A weakly bound outer s electron is often modelled by the orbital $\psi\propto e^{-\kappa r}$, with $\kappa=\sqrt{2\,\mathrm{EA}}$ in atomic units, where EA is the electron affinity of the neutral atom. Molecular codes usually build such an orbital from Gaussians. The least-squares fit over all space by a single function $e^{-\alpha r^2}$ with a free coefficient has $\alpha=0.271\,\kappa^2$. The example uses EA = 0.75 eV, close to the value for hydrogen, for which $\kappa=0.235\ a_0^{-1}$ and $\alpha=0.0149\ a_0^{-2}$.

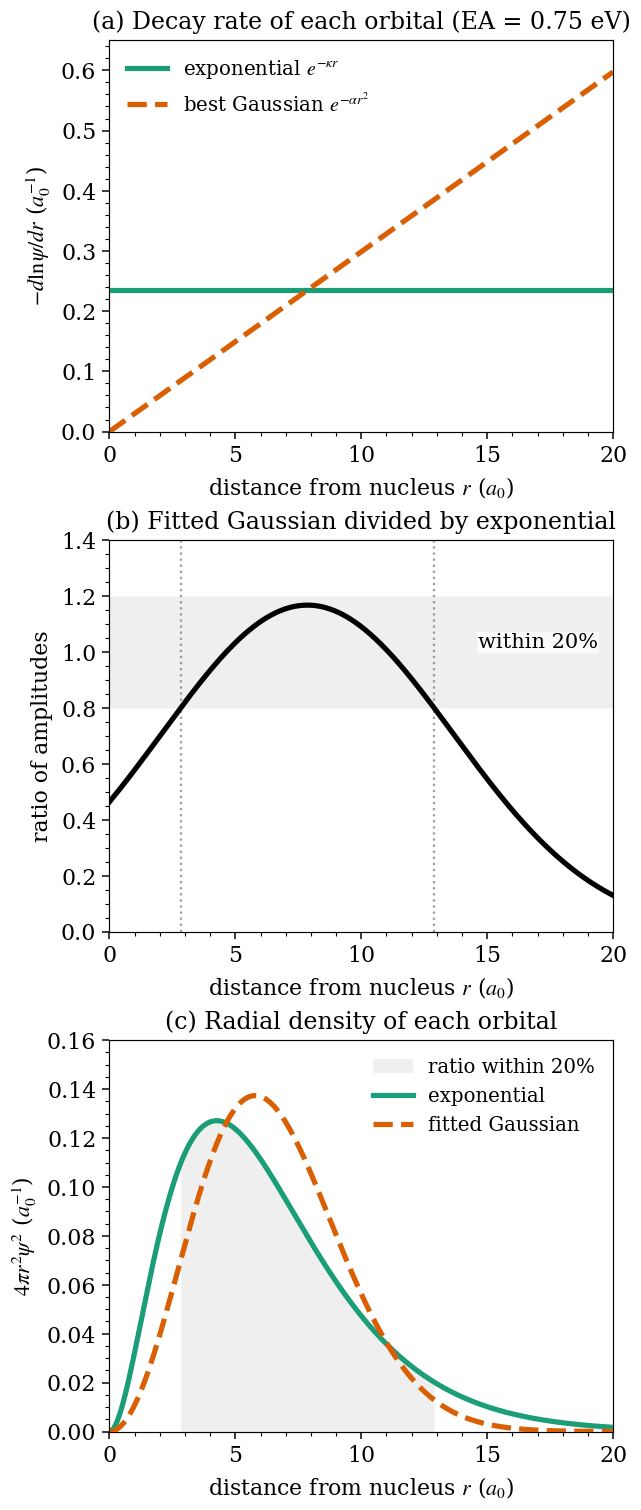

The two decay rates in panel (a) agree at only one radius, $r_0\approx7.9\ a_0$, where the lines cross. Left of the crossing the Gaussian decays more slowly than the exponential, so the amplitude ratio in panel (b) rises; right of it the ratio falls. The maximum therefore lies directly below the crossing. Its height decides the shape of the useful range: the peak stays just under the upper edge of the grey band, so the curve leaves the band only through the lower edge. The range is thus a single unbroken window between the dotted lines, which stand at about 2.8 and 12.9 $a_0$.

Because $\alpha\propto\kappa^2$, the ratio depends only on $\kappa r$, and multiplying these two readings by $\kappa$ gives the window for any affinity. The fitted Gaussian reproduces the model amplitude within 20% for

$$0.66\lesssim\kappa r\lesssim3.0 .$$

The grey area in panel (c) shows what this covers: the peak of the exponential density and most of its outer slope, 79% of the electron in all. Of the two unshaded pieces under the solid curve, the one between the nucleus and the window holds about 15%, and the one beyond the window 6%. In both, the dashed curve runs below the solid one.

The tolerance applies to the amplitude alone. At either dotted line the density is already down to $0.8^2=0.64$ of the exponential value, as the gap between the curves at the left edge of the grey area shows. The slope is poorer still: at the radius of the left dotted line, the Gaussian's decay rate in panel (a) is only about a third of the exponential's. A quantity that depends on the local logarithmic derivative therefore has a much narrower range of validity around $r_0$.

These limits measure agreement with the model exponential. The leading tail of an s electron bound to a neutral atom is $e^{-\kappa r}/r$, whose decay rate is $\kappa+1/r$. At $\kappa r=3$, the outer end of the window, the extra term still adds a third to the rate. For a real anion, the fitted exponent is thus a guide to the scale of the diffuse function needed, and the 20% bound does not carry over to the true tail.